# Large-drive ceiling of gate-based charge signals

A gate that senses a charge transition in a double quantum dot receives a limited charge from it. When a centred sinusoidal voltage of amplitude $V$ and frequency $f$ sweeps far across the transition, and the charge follows adiabatically, the first-harmonic capacitance tends to $2qa/(\pi V)$. The first-harmonic current tends to the amplitude $4qaf$. Here $q$ is the elementary charge and $a$ is the difference between the lever arms of the gate to the two dots. The derivation below finds the gate charge from the energy of a hole, extracts its first harmonic, and bounds the distance from the ceiling at finite drive.

## Premises and conventions

1. One hole of charge $+q$ is shared by two dots. Each dot contributes one orbital level, and other orbital and charge states stay unoccupied.
2. A gate voltage $v$, measured from the point where the two dot levels are resonant, shifts the energy of the hole on dot $j$ by $q a_j v$. The lever arms $a_1>a_2$ are constant, and $a=a_1-a_2$, $\bar a=(a_1+a_2)/2$.
3. The magnetic field is zero, so that each dot level is a Kramers doublet. The tunnel coupling is nonzero and independent of $v$.
4. The drive is $v(t)=V\sin\theta$ with $\theta=\omega t$ and $\omega=2\pi f$. It is centred on the resonance.
5. The hole stays in the instantaneous ground-state doublet. This is the meaning of adiabatic following here.

All amplitudes are peak values. The current $i=dQ/dt$ is positive when positive charge flows into the gate. The geometric capacitance of the gate adds a charge linear in $v$. This linear part is subtracted, and $Q$ denotes the charge induced by the hole.

## Step 1: reduce the hole to a two-level problem

Spin-orbit coupling may rotate the spin of the hole as it tunnels. In the order dot 1, dot 2, with a doublet on each dot, the Hamiltonian is

$$H=q\bar a v\,\mathbb 1+\begin{pmatrix}\tfrac12 qav\,\mathbb 1 & T\\ T^\dagger & -\tfrac12 qav\,\mathbb 1\end{pmatrix},$$

where $T$ is a $2\times2$ matrix in spin space. Choose the Kramers partners in both dots so that time reversal acts as $i\sigma_yK$, with $K$ the complex conjugation. Time-reversal symmetry then requires $\sigma_yT^*\sigma_y=T$. Since $\sigma_y\sigma_k^*\sigma_y=-\sigma_k$ for each Pauli matrix, the solution is

$$T=t_0\mathbb 1+i(t_1\sigma_x+t_2\sigma_y+t_3\sigma_z),\qquad t_0,t_1,t_2,t_3\ \text{real}.$$

Multiplying out gives $T^\dagger T=t^2\mathbb 1$ with $t^2=t_0^2+t_1^2+t_2^2+t_3^2$. Take $t>0$. Then $U=T/t$ is unitary, and a change of the spin basis on dot 2 by $U^\dagger$ turns $T$ into $TU^\dagger=t\,\mathbb 1$. The problem separates into two identical copies of

$$H_2=q\bar a v\,\mathbb 1+\begin{pmatrix}\tfrac12 qav & t\\ t & -\tfrac12 qav\end{pmatrix}.$$

The rotation of the spin therefore leaves the charge response unchanged under these premises. The lower eigenvalue is

$$E_0(v)=q\bar a v-\tfrac12\sqrt{(qav)^2+4t^2}.$$

The gap between the two doublets at $v=0$ is $2t$.

## Step 2: obtain the charge on the gate

The energy as a function of gate voltage includes the work of the voltage source, so the gate charge is minus its derivative. A plain capacitor fixes the sign: its energy in this convention is $-\tfrac12Cv^2$, which gives $Q=Cv$. For the hole, the Hellmann–Feynman theorem equates the ground-state expectation value of $-\partial H/\partial v$ with $-dE_0/dv$. Hence

$$Q(v)=-q\bar a+\frac{qa}{2}\,\frac{v}{\sqrt{v^2+w^2}},\qquad w=\frac{2t}{qa}.$$

The voltage $w$ is the transition width. Far below resonance, $Q$ tends to $-qa_1$, the image charge of a hole on dot 1. Far above resonance it tends to $-qa_2$. The total step is $qa$, so the charge swings by $\pm qa/2$ about its centre.

It is useful to write this step as

$$Q(v)=-q\bar a+\frac{qa}{2}\,g\!\left(\frac vw\right),\qquad g(x)=\frac{x}{\sqrt{1+x^2}}.$$

The limit in Step 4 will use three properties of $g$: it is odd, it is nondecreasing, and it tends to $\pm1$ for $x\to\pm\infty$. Any other adiabatic step with these properties has the same ceiling.

## Step 3: extract the first harmonic

Let $r=V/w$ be the drive amplitude in units of the transition width. The first-harmonic charge in phase with the drive has the amplitude

$$Q_1=\frac1\pi\int_0^{2\pi}Q(V\sin\theta)\sin\theta\,d\theta.$$

The constant $-q\bar a$ integrates to zero. Because $g$ is odd, the four quarter periods contribute equally, and

$$Q_1=\frac{2qa}{\pi}\,G(r),\qquad G(r)=\int_0^{\pi/2}g(r\sin\theta)\sin\theta\,d\theta.$$

The component in quadrature is zero. Its integrand $Q(V\sin\theta)\cos\theta$ is the derivative with respect to $\theta$ of a function of $\sin\theta$, and that function returns to its initial value after one period. The first-harmonic response is thus purely capacitive, with

$$C_1=\frac{Q_1}{V}=\frac{2qa}{\pi V}\,G(r).$$

## Step 4: take the large-drive limit

Since $g\le1$ for positive arguments,

$$G(r)\le\int_0^{\pi/2}\sin\theta\,d\theta=1.$$

Since $g$ is nondecreasing, $G$ is nondecreasing in $r$. It remains to show that $G$ reaches 1 in the limit. Define the shortfall integral

$$D(r)=\int_0^{\pi/2}\left[1-g(r\sin\theta)\right]d\theta .$$

Choose a number $\delta$ between 0 and 1 and split the integral at $\theta=\arcsin\delta$. Below this angle the bracket is at most 1. Above it, $\sin\theta\ge\delta$, so the bracket is at most $1-g(r\delta)$. Therefore

$$0\le D(r)\le\arcsin\delta+\frac\pi2\left[1-g(r\delta)\right].$$

Let $r\to\infty$ at fixed $\delta$: the second term vanishes. Since $\delta$ can then be chosen as small as desired, $D(r)\to0$. The factor $\sin\theta$ is at most 1, so $0\le1-G(r)\le D(r)$, and hence $G(r)\to1$. This proves

$$\boxed{\,Q_1\to\frac{2qa}{\pi},\qquad C_1\simeq\frac{2qa}{\pi V}\quad\text{for }V\gg w.\,}$$

The gate charge has become a square wave of height $\pm qa/2$. Its first harmonic is $4/\pi$ times its height, which is $2qa/\pi$.

## Step 5: convert charge to current

The first-harmonic charge is $Q_1\sin\omega t$. Its time derivative is $\omega Q_1\cos\omega t$, with amplitude

$$I_1=\omega Q_1=2\pi f\,\frac{2qa}{\pi}\,G(r)=4qaf\,G(r).$$

Consequently

$$\boxed{\,I_1\le4qaf,\qquad I_1\to4qaf\quad\text{for }V\gg w.\,}$$

The current ceiling contains neither the amplitude $V$ nor the tunnel coupling $t$. The capacitance falls as $1/V$ at large drive because a fixed charge is divided by a growing voltage.

## Step 6: find the distance from the ceiling

For the two-level step, the integral for $G$ has a closed form. Insert $g$ and write $r^2\sin^2\theta=(1+r^2\sin^2\theta)-1$ in the numerator:

$$G(r)=\frac1r\int_0^{\pi/2}\left[\sqrt{1+r^2\sin^2\theta}-\frac{1}{\sqrt{1+r^2\sin^2\theta}}\right]d\theta=\frac{E(-r^2)-K(-r^2)}{r}.$$

Here $K(m)$ and $E(m)$ are the complete elliptic integrals of the first and second kind with parameter $m$, so that their integrands contain $1-m\sin^2\theta$.

A bound in elementary functions follows from

$$1-\frac{x}{\sqrt{1+x^2}}=\frac{1}{\sqrt{1+x^2}\,\left(\sqrt{1+x^2}+x\right)}\le\frac1{1+x^2},\qquad x\ge0.$$

Set $x=r\sin\theta$, multiply by $\sin\theta$, and integrate with $u=\cos\theta$:

$$1-G(r)\le\int_0^1\frac{du}{1+r^2-r^2u^2}=\frac{\operatorname{artanh}\!\left(r/\sqrt{1+r^2}\right)}{r\sqrt{1+r^2}}=\frac{\operatorname{arsinh}r}{r\sqrt{1+r^2}}.$$

The last equality holds because $\tanh y=r/\sqrt{1+r^2}$ implies $\sinh y=r$ for positive $y$.

The small-signal capacitance gives a second reference. It is the slope of the charge step at its centre:

$$C_0=\left.\frac{dQ}{dv}\right|_{v=0}=\frac{qa}{2w}=\frac{(qa)^2}{4t}.$$

Dividing the two capacitances yields

$$\frac{C_1}{C_0}=\frac{4G(r)}{\pi r}.$$

The table evaluates these formulas. The second column is the fraction of the current ceiling reached, and the third is its guaranteed minimum from the bound.

| $r=V/w$ | $G=I_1/(4qaf)$ | lower bound on $G$ | $C_1/C_0$ |
|---:|---:|---:|---:|
| 1 | 0.599 | 0.377 | 0.763 |
| 2 | 0.813 | 0.677 | 0.517 |
| 4 | 0.930 | 0.873 | 0.296 |
| 8 | 0.977 | 0.957 | 0.155 |

Down the table, the current approaches its ceiling while the capacitance falls.

Step 6 is illustrated by the plot of $G$, its lower bound and $C_1/C_0$ against $r$, which is the only parameter of all three. At weak drive the capacitance keeps its small-signal value and the current is far below the ceiling. At strong drive $G$ and its bound close in on the ceiling together, while $C_1/C_0$ falls towards zero.

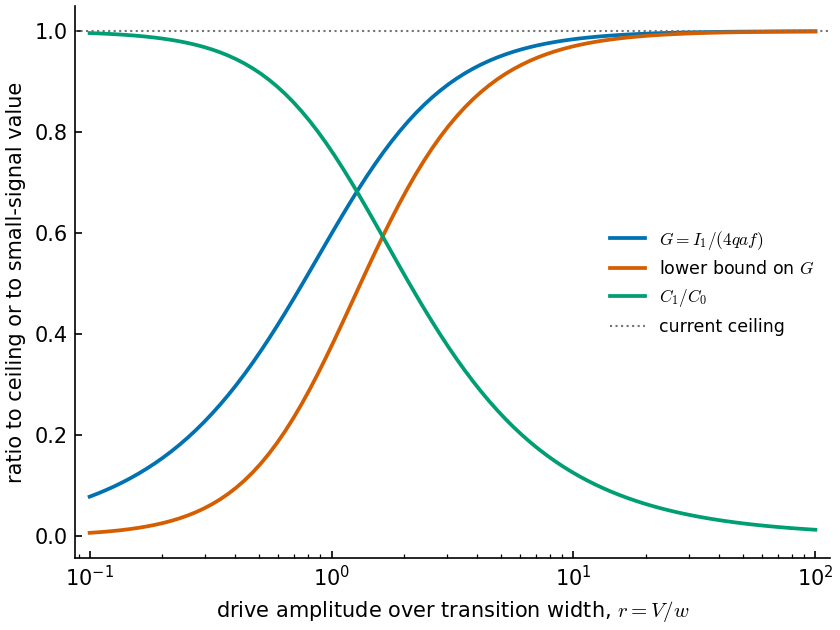

## Step 7: distinguish the first harmonic from the current pulse

The ceiling belongs to the first harmonic. The instantaneous current behaves differently. With $g'(x)=(1+x^2)^{-3/2}$,

$$i(t)=\omega\,\frac{qa}{2}\,\frac{r\cos\theta}{(1+r^2\sin^2\theta)^{3/2}}.$$

Its magnitude is largest at the centre of the transition, where $\sin\theta=0$ and $|\cos\theta|=1$. The peak is

$$i_{\max}=\pi qaf\,r.$$

This peak grows in proportion to $V$. The charge in one pulse, however, is the change of $Q$ between the turning points of the drive, $qa\,g(r)$, which is less than $qa$. A stronger drive therefore makes the pulse taller and shorter while its area approaches a constant.

There are two pulses of opposite sign per period. The time average of $|i|$ is thus $2qaf\,g(r)$, which tends to half the first-harmonic ceiling.

The higher harmonics complete the picture. For odd $n$, the same symmetry as in Step 3 gives

$$Q_n=\frac{2qa}{\pi}\int_0^{\pi/2}g(r\sin\theta)\sin n\theta\,d\theta.$$

Replacing $g$ by 1 changes the integral by at most $D(r)$, which tends to zero. The remaining integral is $1/n$, so $Q_n\to2qa/(\pi n)$. The current amplitude at frequency $nf$ is $n\omega Q_n$ and tends to $4qaf$ for each fixed odd $n$. A receiver tuned to one odd harmonic therefore meets the same ceiling, whichever odd harmonic it selects.

## Step 8: keep the drive adiabatic

A larger amplitude also sweeps the levels through resonance faster. At the centre of the transition the level difference $qav$ changes at the rate $qaV\omega$. For a two-level system with constant coupling $t$ and a level difference that is linear in time from $-\infty$ to $+\infty$, the Landau–Zener formula gives the probability of leaving the ground state. Applied to the drive linearised at its centre, it reads

$$P=\exp\!\left(-\frac{2\pi t^2}{\hbar\,qaV\omega}\right)=\exp\!\left(-\frac{\pi t}{hf\,r}\right).$$

The second form uses $qaV=2tr$ and $\hbar\omega=hf$. At fixed $t$ and $f$, the exponent tends to zero as $V$ grows without limit, and premise 5 is lost. In this estimate, a saturated signal and adiabatic following in a single passage together require the window

$$1\ll r\ll\frac{\pi t}{hf}.$$

The left condition saturates the signal. The right condition makes the probability of leaving the ground-state doublet small in a single passage. The limit $G\to1$ is taken on the adiabatic charge curve, which means that $hf/t$ is made small before $r$ is made large.

Thermal occupation sets a separate condition. The gap is smallest at resonance, where the equilibrium probability of the upper doublet is

$$p_{\rm th}=\frac{1}{1+\exp(2t/k_BT)}.$$

The degeneracies of the two doublets are equal and cancel. If the hole is in thermal equilibrium at resonance, ground-state operation requires $k_BT\ll2t$.

## Numerical illustration: a germanium hole double dot at 700 MHz

Consider a model hole double dot in germanium at 0.1 K. Its gate is driven at $f=$ 700 MHz with a peak amplitude $V=$ 10 mV. The model has an assumed lever-arm difference $a=$ 0.2 and an assumed tunnel coupling $t=$ 0.1 meV. The results below belong to this model.

**Check the regime.** The transition width is $w=2t/(qa)=$ 1 mV, so $r=$ 10. The upper end of the adiabatic window is $\pi t/(hf)=$ 109. The Landau–Zener estimate per passage is $P=$ 1.94 × 10⁻⁵, and the thermal probability at resonance is $p_{\rm th}=$ 8.33 × 10⁻¹¹. Both probabilities lie far below 1. The detuning reaches $\pm qaV=\pm$2 meV, and premise 1 assumes that no other state becomes occupied within this range.

**Compute the current.** The ceiling is

$$4qaf=89.7\ \text{pA}.$$

The closed form gives $G=$ 0.984, so the first-harmonic current at this drive is $I_1=$ 88.3 pA peak.

**Compute the capacitance.** The limiting expression $2qa/(\pi V)$ gives 0.00204 fF, and multiplication by $G$ gives $C_1=$ 0.00201 fF. The small-signal value is $C_0=$ 0.0160 fF. Using $C_0$ at this amplitude would predict a current $\omega C_0V=$ 705 pA, which is too large by a factor $\pi r/(4G)=$ 7.98.

**Use the ceiling.** Within the premises, any further increase of $V$ can raise the first-harmonic current by at most a factor $1/G=$ 1.016. At fixed frequency, a substantially larger first-harmonic current from this transition requires a larger lever-arm difference $a$.